\section*{Maximum-occupancy $n$-centre orbitals}

\textbf{Student.} A natural bond orbital (NBO) search asks for the best orbital on an atom or a bond, and adaptive natural density partitioning (AdNDP) asks for the best orbital on $n$ atoms. What does ``best'' mean, and why should a diagonalisation find it?

\textbf{Lecturer.} Best means of largest occupancy, and three premises make that a definite problem. First, we have a finite orthonormal basis of spatial orbitals $\chi_1,\dots,\chi_M$, each assigned to one atom. Second, $\Psi$ is a normalised state of $N$ electrons built from these orbitals; it may be a single determinant or a combination of many. Third, an orbital on a set $A$ of $n$ atoms, or $n$-centre orbital, is a normalised combination of the basis orbitals assigned to those atoms, with zero coefficients allowed. The state stays fixed while we compare sets.

Let $a^\dagger_{j\sigma}$ create an electron of spin $\sigma$ in $\chi_j$. The spin-summed density matrix is
\begin{equation}
P_{jl}=\sum_\sigma\langle\Psi|a^\dagger_{l\sigma}a_{j\sigma}|\Psi\rangle .
\end{equation}
Complex conjugation exchanges $j$ and $l$, so $P$ is Hermitian, and its trace is the expectation value of the number operator, $N$. An orbital $\phi=\sum_j c_j\chi_j$ with $c^\dagger c=1$ has the creation operator $b^\dagger_\sigma=\sum_j c_j a^\dagger_{j\sigma}$. Its occupancy is therefore
\begin{equation}\label{eq:occ}
f(c)=\sum_\sigma\langle\Psi|b^\dagger_\sigma b_\sigma|\Psi\rangle
=\sum_{j,l}c_j^*P_{jl}c_l=c^\dagger Pc .
\end{equation}

\textbf{Student.} I object to the first premise. Orbitals on neighbouring atoms overlap.

\textbf{Lecturer.} Then we orthonormalise them first. Let $g_j$ be linearly independent atomic functions with overlap matrix $S$, and write the spin-summed density kernel as $\sum_{j,l}g_j(\mathbf r)D_{jl}g_l^*(\mathbf r')$. Symmetric orthonormalisation defines $\chi_l=\sum_j g_j(S^{-1/2})_{jl}$, and we assign $\chi_l$ to the atom of $g_l$. Inserting the inverse relation $g_j=\sum_l\chi_l(S^{1/2})_{lj}$ into the kernel gives
\begin{equation}\label{eq:lowdin}
P=S^{1/2}DS^{1/2}.
\end{equation}
Any other orthonormal basis with atomic labels satisfies the premise too. The basis is part of the definition of ``on $A$'', so every occupancy we compute refers to a stated basis.

\textbf{Student.} The trace is $N$. What stops a cleverly chosen orbital from collecting all $N$ electrons?

\textbf{Lecturer.} The anticommutation relations. For a normalised $c$ they give $b_\sigma b^\dagger_\sigma+b^\dagger_\sigma b_\sigma=1$, whose expectation value is
\begin{equation}
\|b^\dagger_\sigma\Psi\|^2+\|b_\sigma\Psi\|^2=1 .
\end{equation}
Both terms are non-negative, and the second is the occupancy for spin $\sigma$, which thus lies between 0 and 1. Adding the two spins gives
\begin{equation}\label{eq:pauli}
0\le f(c)\le 2
\end{equation}
for every normalised $c$. Choosing $c$ as an eigenvector shows that each eigenvalue of $P$ lies in the same interval.

\textbf{Student.} Now you will keep the block of $P$ that belongs to $A$ and throw away the couplings to the other atoms. Is that not an approximation?

\textbf{Lecturer.} It follows from the third premise. Let the atoms of $A$ carry $m$ basis orbitals, and call the corresponding $m\times m$ principal submatrix $P_A$. Every coefficient outside $A$ vanishes, so each element of $P$ outside that block is multiplied by zero in Eq.~\eqref{eq:occ}. With $c_A$ the column of the remaining $m$ coefficients, $f=c_A^\dagger P_Ac_A$ and $c_A^\dagger c_A=1$.

The block is Hermitian, so by the spectral theorem it has orthonormal eigenvectors $v_1,\dots,v_m$. We number its eigenvalues in descending order, $\lambda_1(A)\ge\dots\ge\lambda_m(A)$.

\textbf{Student.} A Lagrange multiplier would give me the eigenvalue equation, but that proves stationarity. I want a global maximum.

\textbf{Lecturer.} Expand $c_A=\sum_k\xi_kv_k$, with $\sum_k|\xi_k|^2=1$. Then
\begin{equation}\label{eq:mean}
f=\sum_{k=1}^m|\xi_k|^2\lambda_k(A),
\end{equation}
a weighted mean of the eigenvalues. Subtracting it from the largest one gives
\begin{equation}
\lambda_1(A)-f=\sum_{k=1}^m|\xi_k|^2\,[\lambda_1(A)-\lambda_k(A)]\ge0 .
\end{equation}
No term is negative, so the sum vanishes if and only if $\xi_k=0$ for every eigenvalue below $\lambda_1(A)$. Hence
\begin{equation}\label{eq:max}
\max_{\phi\ \mathrm{on}\ A}f=\lambda_1(A),
\qquad P_Av_1=\lambda_1(A)\,v_1 .
\end{equation}
The best orbital on $A$ is the top eigenvector of the block. If $\lambda_1(A)$ is simple, that orbital is unique up to a phase; if it is degenerate, every unit vector of its eigenspace is equally good.

\textbf{Student.} Suppose I rotate the axes on one atom, or mix its orbitals into hybrids. Your block changes.

\textbf{Lecturer.} A unitary mixing within each atom turns $P_A$ into $U^\dagger P_AU$ and the eigenvector into $U^\dagger v_1$. The eigenvalues and the function $\phi$ are unchanged. You therefore need not choose hybrids beforehand: the part of $v_1$ on each atom, once normalised, is that atom's hybrid, provided that this part is not zero.

\textbf{Student.} Then add an atom. The new block has different eigenvectors, and I see no reason why its eigenvalues should be related to the old ones.

\textbf{Lecturer.} Let $B$ contain $A$ and carry $m+r$ basis orbitals. An orbital on $A$, padded with $r$ zeros, is an orbital on $B$ with the same occupancy. The maximum over $B$ includes all the old candidates, so it cannot be smaller. That is the first case of Cauchy's interlacing theorem,
\begin{equation}\label{eq:cauchy}
\lambda_k(B)\ge\lambda_k(A)\ge\lambda_{k+r}(B),
\qquad k=1,\dots,m .
\end{equation}

\textbf{Student.} Padding proves it for the top eigenvalue. What proves the rest?

\textbf{Lecturer.} A count of dimensions. Let $V$ be spanned by the padded eigenvectors $1,\dots,k$ of $P_A$. By Eq.~\eqref{eq:mean}, its unit vectors have $f\ge\lambda_k(A)$. Let $W$ be spanned by the eigenvectors $k,\dots,m+r$ of $P_B$; its unit vectors have $f\le\lambda_k(B)$. The dimensions $k$ and $m+r-k+1$ add up to $m+r+1$, which exceeds the dimension of the space on $B$. So $V$ and $W$ share a unit vector, and for it $\lambda_k(A)\le f\le\lambda_k(B)$.

For the second inequality, take the padded eigenvectors $k,\dots,m$ of $P_A$, on whose span $f\le\lambda_k(A)$, and the eigenvectors $1,\dots,k+r$ of $P_B$, on whose span $f\ge\lambda_{k+r}(B)$. The dimensions again add up to $m+r+1$, and a shared unit vector gives $\lambda_{k+r}(B)\le\lambda_k(A)$.

Now apply the case $k=1$ to nested sets $A_1\subset A_2\subset\cdots$, ending with the whole molecule, and use Eq.~\eqref{eq:pauli}:
\begin{equation}\label{eq:chain}
0\le\lambda_1(A_1)\le\lambda_1(A_2)\le\dots\le\lambda_{\max}(P)\le2 .
\end{equation}
Equations \eqref{eq:max} and \eqref{eq:chain} are the result, and they hold for any state that meets the three premises.

\textbf{Student.} Those inequalities allow equality. You have not shown that the occupancy grows.

\textbf{Lecturer.} Strict growth needs a further condition. Call the added atoms $R$ and partition the larger block:
\begin{equation}\label{eq:part}
P_B=\begin{pmatrix}P_A&C\\ C^\dagger&P_R\end{pmatrix},
\qquad y=C^\dagger v_1 .
\end{equation}
The vector $y$ couples the old best orbital to the added atoms. If $y\ne0$, the vectors $(v_1,0)$ and $(0,y/\|y\|)$ are orthonormal. In their span, $P_B$ is represented by a $2\times2$ matrix with diagonal elements $\lambda=\lambda_1(A)$ and $d=y^\dagger P_Ry/\|y\|^2$, and off-diagonal element $v_1^\dagger Cy/\|y\|=\|y\|$. Its eigenvalues $\mu$ solve $(\mu-\lambda)(\mu-d)=\|y\|^2$. The larger root is the occupancy of an orbital on $B$, so
\begin{equation}\label{eq:gain}
\lambda_1(B)\ge\frac{\lambda+d}{2}
+\sqrt{\left(\frac{\lambda-d}{2}\right)^2+\|y\|^2}>\lambda .
\end{equation}
The last step holds because the square root exceeds $|\lambda-d|/2$. If instead $y=0$, then $(v_1,0)$ is an eigenvector of $P_B$ with the old eigenvalue, and the maximum stays where it was unless another eigenvalue of $P_B$ lies above it.

\textbf{Student.} At least the whole molecule must give 2.

\textbf{Lecturer.} It gives $\lambda_{\max}(P)$, the largest natural occupation number, which can be smaller. Take two atoms with one basis orbital each, put $\phi_\pm=(\chi_1\pm\chi_2)/\sqrt2$, and let $|\phi^2\rangle$ denote the determinant with $\phi$ doubly occupied. Consider
\begin{equation}
\Psi=\cos\theta\,|\phi_+^2\rangle-\sin\theta\,|\phi_-^2\rangle,
\qquad 0<\theta\le\pi/4 .
\end{equation}
The two determinants differ in two spin orbitals, so no one-electron operator connects them. In the basis $\phi_\pm$ the density matrix is diagonal, with entries $2\cos^2\theta$ and $2\sin^2\theta$. The chain ends at $2\cos^2\theta<2$.

To reach 2, add a fourth premise: $\Psi$ is a closed-shell determinant. In a basis of its occupied and empty orbitals, $P$ is diagonal with entries 2 and 0. Thus $P=2Q$, where $Q$ projects onto the occupied space of dimension $N/2$, and
\begin{equation}\label{eq:idem}
P^2=2P,\qquad f(c)=2\|Qc\|^2 .
\end{equation}
It follows that $\lambda_1(A)=2$ if and only if the occupied space contains an orbital on $A$. Two subspaces of an $M$-dimensional space share a unit vector when their dimensions add up to more than $M$, which gives the sufficient condition
\begin{equation}\label{eq:count}
m+\frac N2>M\quad\Longrightarrow\quad\lambda_1(A)=2 .
\end{equation}

\textbf{Student.} And when the determinant gives less than 2 on my set, what does the shortfall measure?

\textbf{Lecturer.} Take $B$ in Eq.~\eqref{eq:part} to be the whole molecule. The $A$ block of $P^2=2P$ reads $P_A^2+CC^\dagger=2P_A$. Multiplying by $v_1^\dagger$ from the left and by $v_1$ from the right gives
\begin{equation}\label{eq:leak}
\lambda_1(A)\,[2-\lambda_1(A)]=\|y\|^2 .
\end{equation}
For a closed-shell determinant, the shortfall thus fixes the strength with which $P$ couples the best orbital to the rest of the molecule. An occupancy strictly between 0 and 2 implies $y\ne0$, and by Eq.~\eqref{eq:gain} it can be raised by enlarging the set.

\textbf{Student.} Show me a case in which the chain climbs at every step.

\textbf{Lecturer.} Model $\mathrm H_3^+$ as an equilateral triangle with one real function per atom, mutual overlap $s$ with $0\le s<1$, and both electrons in the symmetric orbital $(g_1+g_2+g_3)/\sqrt{3(1+2s)}$. Let $J$ be the $3\times3$ matrix of ones. Then $S=(1-s)\mathbf 1+sJ$ and $D=2J/[3(1+2s)]$. Each column of $J$ is an eigenvector of $S$ with eigenvalue $1+2s$, so $S^{1/2}JS^{1/2}=(1+2s)J$, and Eq.~\eqref{eq:lowdin} gives $P=\frac23J$, independent of $s$.

An $n\times n$ matrix of ones has eigenvalue $n$ on the uniform vector and annihilates every vector orthogonal to it. The best orbital has equal coefficients $1/\sqrt n$, and
\begin{equation}
\lambda_1=\frac{2n}{3}=\frac23,\ \frac43,\ 2
\qquad\text{for } n=1,\ 2,\ 3 .
\end{equation}

\textbf{Student.} That is suspiciously simple. You have just added the atomic populations.

\textbf{Lecturer.} The population of the set is the trace of its block, the sum of non-negative eigenvalues. It equals $\lambda_1$ here because the block has rank one. The benzene $\pi$ system separates the two quantities.

Use the H\"uckel model: one orthonormal $p$ orbital per carbon atom and the one-electron Hamiltonian $\alpha\mathbf 1+\beta K$, with $\beta<0$. The real symmetric matrix $K$ holds the relative couplings of bonded neighbours and is zero elsewhere. The state is the closed-shell determinant that fills the orbitals with the largest eigenvalues of $K$. For a six-membered ring with unit couplings, the eigenvectors have components $\mathrm e^{\mathrm i\pi kj/3}/\sqrt6$ and eigenvalues $2\cos(\pi k/3)$. Six electrons fill $k=0,\pm1$, so
\begin{equation}
P_{jl}=\frac26\sum_{k=-1}^{1}\mathrm e^{\mathrm i\pi k(j-l)/3}
=\frac13\left[1+2\cos\frac{\pi(j-l)}{3}\right].
\end{equation}
The diagonal elements are 1, and the ortho, meta and para elements are $\frac23$, 0 and $-\frac13$.

We need two small eigenvalue problems. A pair with unit diagonal and real off-diagonal element $x$ has eigenvalues $1\pm x$, with eigenvectors $(1,\pm1)/\sqrt2$, so $\lambda_1=1+|x|$. For three atoms whose ends are not coupled by $P$,
\begin{equation}
\det\begin{pmatrix}1-\lambda&x&0\\ x&1-\lambda&z\\ 0&z&1-\lambda\end{pmatrix}
=(1-\lambda)\left[(1-\lambda)^2-x^2-z^2\right].
\end{equation}
With $\rho=\sqrt{x^2+z^2}>0$, the largest root and its eigenvector are
\begin{equation}\label{eq:three}
\lambda_1=1+\rho,\qquad v_1=\frac{(x,\rho,z)}{\sqrt2\,\rho}.
\end{equation}
Setting $x=z=\frac23$ gives, for consecutive atoms of the ring,
\begin{equation}
\lambda_1=1,\ \frac53,\ 1+\frac{2\sqrt2}{3},\ 2
\qquad\text{for } n=1,\ 2,\ 3,\ 4 .
\end{equation}
The last value follows from Eq.~\eqref{eq:count}, since $4+3>6$; it belongs to the orbital $(1,2,2,1)/\sqrt{10}$. An adjacent pair has a population of 2, but its best orbital holds $\frac53$.

\textbf{Student.} So three atoms beat two.

\textbf{Lecturer.} They do at least as well if they include those two. The block of the alternate atoms 1, 3 and 5 is the unit matrix, so its best occupancy is 1, below the $\frac53$ of an adjacent pair. Along the nested sets $\{1\}$, $\{1,3\}$, $\{1,3,5\}$ the occupancy stays at 1, which shows that equality in Eq.~\eqref{eq:chain} does occur.

\textbf{Student.} Still, the whole molecule never loses. Maximising the occupancy cannot by itself select a localised bond.

\textbf{Lecturer.} Correct: by Eq.~\eqref{eq:chain}, a search needs a rule that favours small sets. We adopt this one: fix a threshold $\tau$, find the smallest $n$ at which some set has $\lambda_1\ge\tau$, and accept the best orbitals of the sets of that size that pass.

\textbf{Student.} Then try butadiene. Its terminal and central bonds are both pairs of adjacent carbon atoms. How does the search distinguish them?

\textbf{Lecturer.} Through the off-diagonal elements of $P$. Take a H\"uckel chain of four atoms with four electrons, terminal couplings $K_{12}=K_{34}=1$, and central coupling $K_{23}=t>0$. Reversal of the chain is a symmetry, so use the basis pairs $(\chi_1\pm\chi_4)/\sqrt2$ and $(\chi_2\pm\chi_3)/\sqrt2$. In these, $K$ splits into
\begin{equation}
K_\pm=\begin{pmatrix}0&1\\ 1&\pm t\end{pmatrix},
\qquad
\left(K_\pm\mp\frac t2\mathbf 1\right)^2=\frac{\Delta^2}{4}\mathbf 1,
\qquad \Delta=\sqrt{4+t^2}.
\end{equation}
The eigenvalues of $K_\pm$ lie at $\Delta/2$ above and below $\pm t/2$. Since $\Delta>t$, each block has one positive and one negative eigenvalue, and the four electrons fill the upper orbital of each. The matrix $(2K_\pm\mp t\mathbf 1)/\Delta$ equals $+1$ on that orbital and $-1$ on the other. Adding the unit matrix therefore gives twice the occupied projector:
\begin{equation}
P_\pm=\begin{pmatrix}1\mp q&p\\ p&1\pm q\end{pmatrix},
\qquad p=\frac2\Delta,\qquad q=\frac t\Delta,\qquad p^2+q^2=1 .
\end{equation}
On returning to the atomic basis, elements within one half of the chain are given by $(P_++P_-)/2$, and elements between an atom and a mirror image by $(P_+-P_-)/2$. Hence
\begin{equation}\label{eq:buta}
P=\begin{pmatrix}1&p&0&-q\\ p&1&q&0\\ 0&q&1&p\\ -q&0&p&1\end{pmatrix}.
\end{equation}
Each single atom gives 1. The terminal pairs and the central pair give
\begin{equation}\label{eq:bonds}
\lambda_{\mathrm T}=1+\frac{2}{\sqrt{4+t^2}},
\qquad
\lambda_{\mathrm C}=1+\frac{t}{\sqrt{4+t^2}},
\end{equation}
each for the in-phase combination of its two orbitals. The set $\{1,2,3\}$ contains a terminal pair and the central pair. Equation~\eqref{eq:three}, with $x=p$, $z=q$ and $\rho=1$, gives it the occupancy 2 and the orbital $(p,1,q)/\sqrt2$. This agrees with Eq.~\eqref{eq:count}, since $3+2>4$.

\textbf{Student.} If you choose a weak central coupling, you have put the answer in by hand.

\textbf{Lecturer.} Equation~\eqref{eq:bonds} gives $\lambda_{\mathrm T}>\lambda_{\mathrm C}$ for every $t<2$. With equal couplings, $t=1$, the occupancies are already $1+2/\sqrt5$ and $1+1/\sqrt5$. The central coupling must be twice the terminal one to produce a tie.

\textbf{Student.} But your three bonds hold $3+2p+q$ electrons. With $p$ and $q$ positive and $p^2+q^2=1$, that is more than the four we have.

\textbf{Lecturer.} The central orbital overlaps each terminal orbital by $\frac12$, so that sum is not an electron count. For an orthonormal family the occupancies add up to at most $N$: complete the family to a basis, in which the diagonal elements of $P$ are non-negative and have the sum $N$. Here the two terminal bonds are orthogonal, and the antibonds complete them. In the ordered basis $(\chi_1+\chi_2)/\sqrt2$, $(\chi_3+\chi_4)/\sqrt2$, $(\chi_2-\chi_1)/\sqrt2$, $(\chi_3-\chi_4)/\sqrt2$, Eq.~\eqref{eq:buta} becomes
\begin{equation}\label{eq:bondbasis}
P'=\begin{pmatrix}1+p&0&0&q\\ 0&1+p&q&0\\ 0&q&1-p&0\\ q&0&0&1-p\end{pmatrix}.
\end{equation}
The trace is 4. Each terminal bond couples to the antibond at the other end with the element $q$, as Eq.~\eqref{eq:leak} requires, since $(1+p)(1-p)=q^2$. The antibond block is a multiple of the unit matrix, so every orbital orthogonal to both terminal bonds has occupancy $1-p$.

\textbf{Student.} Put in numbers, and tell me what the search accepts.

\textbf{Lecturer.} Take an assumed coupling ratio $t=0.8$ and an assumed threshold $\tau=1.8$; the results are those of this model chain. Then $\Delta=2.154$, $p=0.928$ and $q=0.371$. Starting from atom 2, the two nested sequences of best occupancies are
\begin{equation}
\begin{aligned}
\{2\}\subset\{1,2\}\subset\{1,2,3\}:&\qquad 1<1.928<2,\\
\{2\}\subset\{2,3\}\subset\{1,2,3\}:&\qquad 1<1.371<2.
\end{aligned}
\end{equation}
Both end at the three-centre orbital
\begin{equation}
\phi=0.657\,\chi_1+0.707\,\chi_2+0.263\,\chi_3 .
\end{equation}
No single atom reaches the threshold. Among the pairs, $\{1,3\}$ and $\{2,4\}$ give 1, while $\{1,4\}$ and the central bond each give $1.371$, so all four fail. The two terminal bonds pass, with $1.928$ electrons each. Together they hold $3.857$ electrons, or $96.4$\,\% of the four. The remaining $0.143$ electrons lie in the two antibonds, and any orbital orthogonal to the accepted pair has the occupancy $0.0715$, below the threshold.

The coupling ratio $t$ varies along the horizontal axis of the plot, which shows the best occupancies of a terminal pair, the central pair and the set $\{1,2,3\}$, with the terminal couplings fixed at 1. As $t$ grows, $\lambda_{\mathrm T}$ falls and $\lambda_{\mathrm C}$ rises until they cross at $t=2$, while the three-atom set that contains both pairs stays at 2. With $\tau=1.8$, the terminal bonds pass up to $t=1.50$ and the central pair only from $t=2.67$ onwards; in between no pair passes, and the search must go on to three centres.

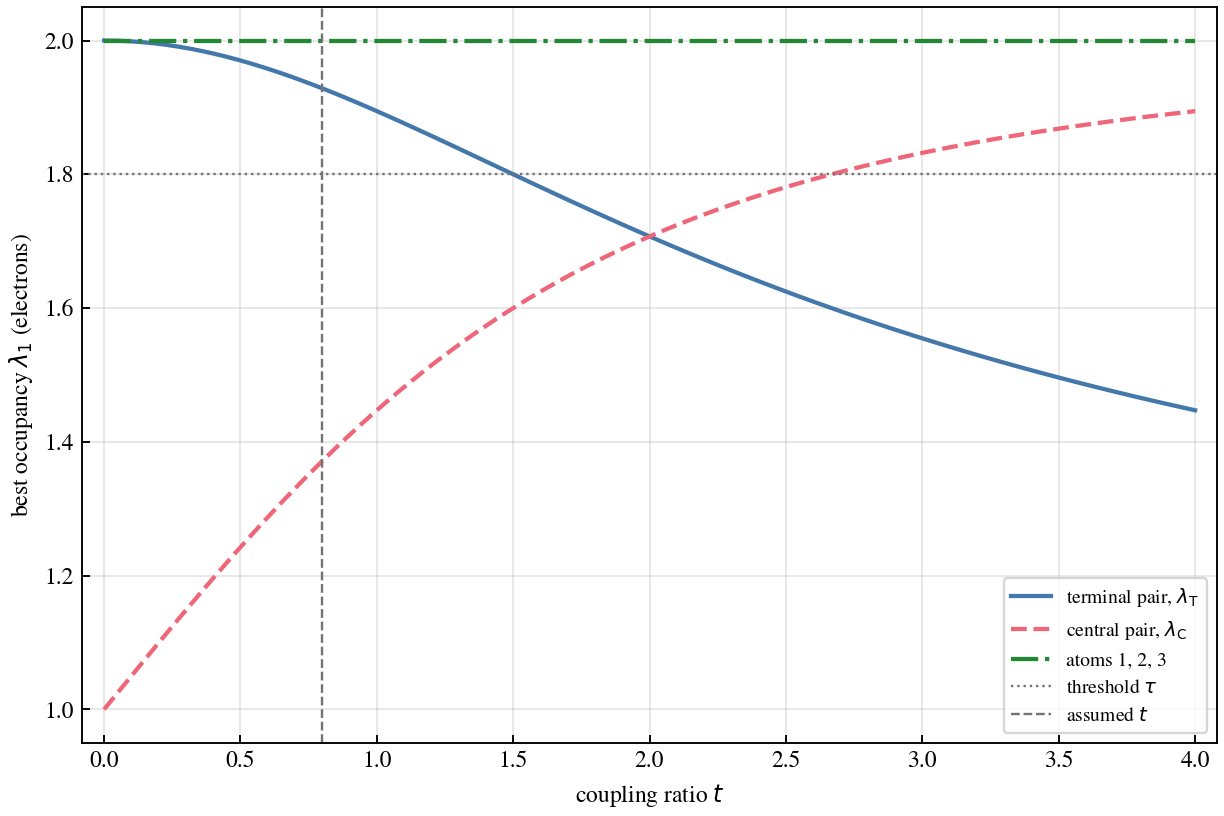

